# How far from a contact edge does the square-root formula hold?

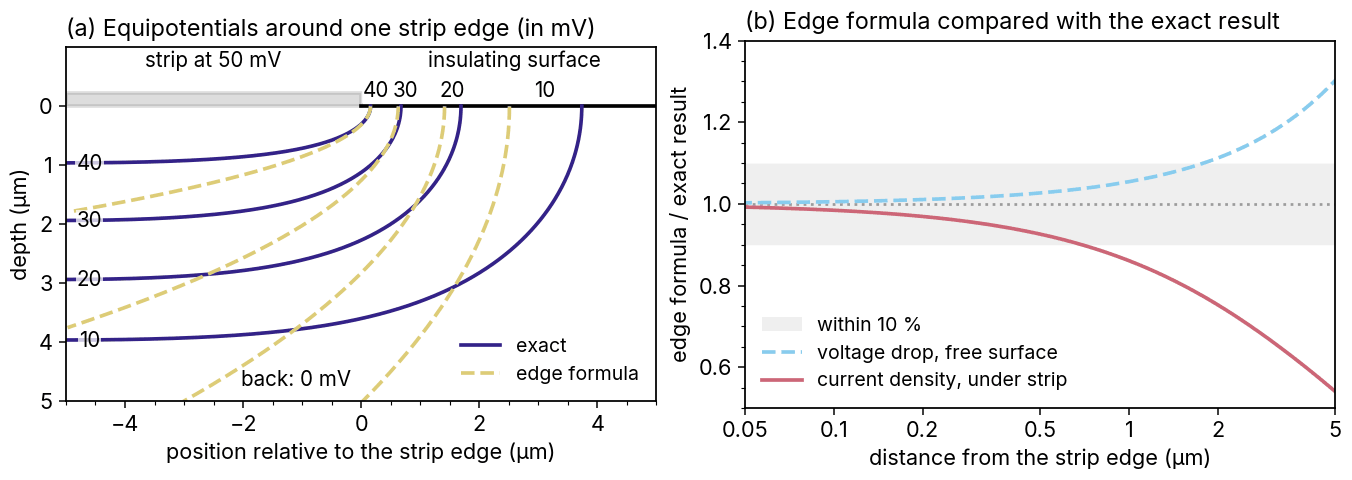

**Question**

I have a 10 µm wide metal strip on a 5 µm thick resistive layer with a grounded back. I need two values, each to within 10 %: the voltage drop on the free surface 1 µm outside the strip edge, and the current density under the strip 1 µm inside it. Can I use the simple edge formula for both? How do I get that decision out of this figure?

**Answer**

For the voltage drop, yes. For the current density, no.

Start in panel (b) at 1 µm and go straight up. The dashed blue curve is inside the grey band there, and the solid red one has already left it. Each curve is the formula's value divided by the exact solution for an ideal contact on a uniform layer, so the band is your 10 % tolerance.

**The limit for each quantity**

Follow the red curve from the left until it crosses the lower edge of the band. That happens about midway between the labels 0.5 and 1. The axis is logarithmic, so midway means $\sqrt{0.5\times1}\approx0.7$. The current-density formula is therefore good to 10 % up to about 0.7 µm from the edge.

Do the same with the blue curve and the upper edge of the band. That reading is your limit for the voltage drop, and it lies well beyond your 1 µm.

**Why the two limits differ**

Let $d$ be the distance from the edge and $\rho$ the resistivity of the layer. The edge formula keeps only the leading term of the field:

$$
\text{drop}=C\sqrt d,\qquad J=\frac{C}{2\rho\sqrt d}.
$$

Here "drop" is the strip voltage minus the surface voltage, $J$ is the current density entering the layer, and $C$ is one constant shared by both.

The next term allowed by the boundary conditions varies as $r^{3/2}\sin(3\theta/2)$, where $r$ is the distance from the edge and $\theta$ is the angle measured from the strip through the layer. On the free surface, $\theta=\pi$, the sine is $-1$. Under the strip, $J$ depends on the slope with angle at $\theta=0$, which brings in a factor 3 relative to the leading term. With one small coefficient $\varepsilon$, the exact results become

$$
\text{drop}\approx C\sqrt d\,(1-\varepsilon d),\qquad
J\approx\frac{C}{2\rho\sqrt d}\,(1+3\varepsilon d).
$$

So the formula should err in opposite directions, with an error about three times as large for the current density. Check this at 0.5 µm: the red curve is about 7 % below 1, and the blue curve is between 2 and 3 % above it.

You can also estimate the blue limit from the red one. The curves show formula divided by exact, so they follow $1/(1+3\varepsilon d)$ and $1/(1-\varepsilon d)$. The red curve reaches 0.9 when $3\varepsilon d=0.11$. With $d=0.7$ µm, that gives $\varepsilon\approx0.053$ per µm. The blue curve reaches 1.1 when $\varepsilon d=0.091$, so $d\approx0.091/0.053\approx1.7$ µm. Your own reading of the blue curve should come out close to that.

**Getting a number in millivolts**

You can find $C$ from panel (a). The dashed 20 mV line meets the surface about 1.4 µm from the edge. The strip is at 50 mV, so the drop there is 30 mV, and

$$
C\approx\frac{30\ \text{mV}}{\sqrt{1.4\ \text{µm}}}\approx25\ \text{mV}/\sqrt{\text{µm}}.
$$

At 1 µm the formula then gives a drop of 25 mV. Panel (b) says that this is about 5 % too large, so the corrected drop is $25/1.05\approx24$ mV, and the surface is at about 26 mV. In panel (a), that point does lie between the solid 30 and 20 mV lines.

**Check which quantity your 10 % refers to**

The blue curve tests the *drop*, not the voltage that remains on the surface. Far from the strip this makes a large difference. Find where the solid 10 mV line meets the surface, at about 3.7 µm. The formula gives a drop of $25\sqrt{3.7}\approx48$ mV there, against an exact 40 mV. That is a 20 % error in the drop, but the predicted surface voltage is 2 mV instead of 10 mV. If you need the voltage relative to the grounded back, set your tolerance on that value.

**What to use**

- **Both quantities within 10 %:** stay within about 0.7 µm of the edge.
- **Voltage drop only:** go as far as your blue-curve reading.
- **Current density at 1 µm:** use the exact solution, or divide the formula's value by the height of the red curve there.

These ratios don't depend on the applied voltage or on the layer's resistivity. If you scale the strip width and the layer thickness together, the limits scale with them. If you change only one, you need new curves.

There is also a lower limit for a real contact. Interface resistance stops the current density from growing without bound at the edge, over a length of roughly $\rho_c/\rho$, where $\rho_c$ is the contact resistivity. For $\rho_c=5\times10^{-8}\ \Omega\,\text{cm}^2$ and $\rho=5\times10^{-3}\ \Omega\,\text{cm}$, that length is 0.1 µm. The left end of panel (b) would then be too close to the edge for the formula, even though both curves are nearly 1 there.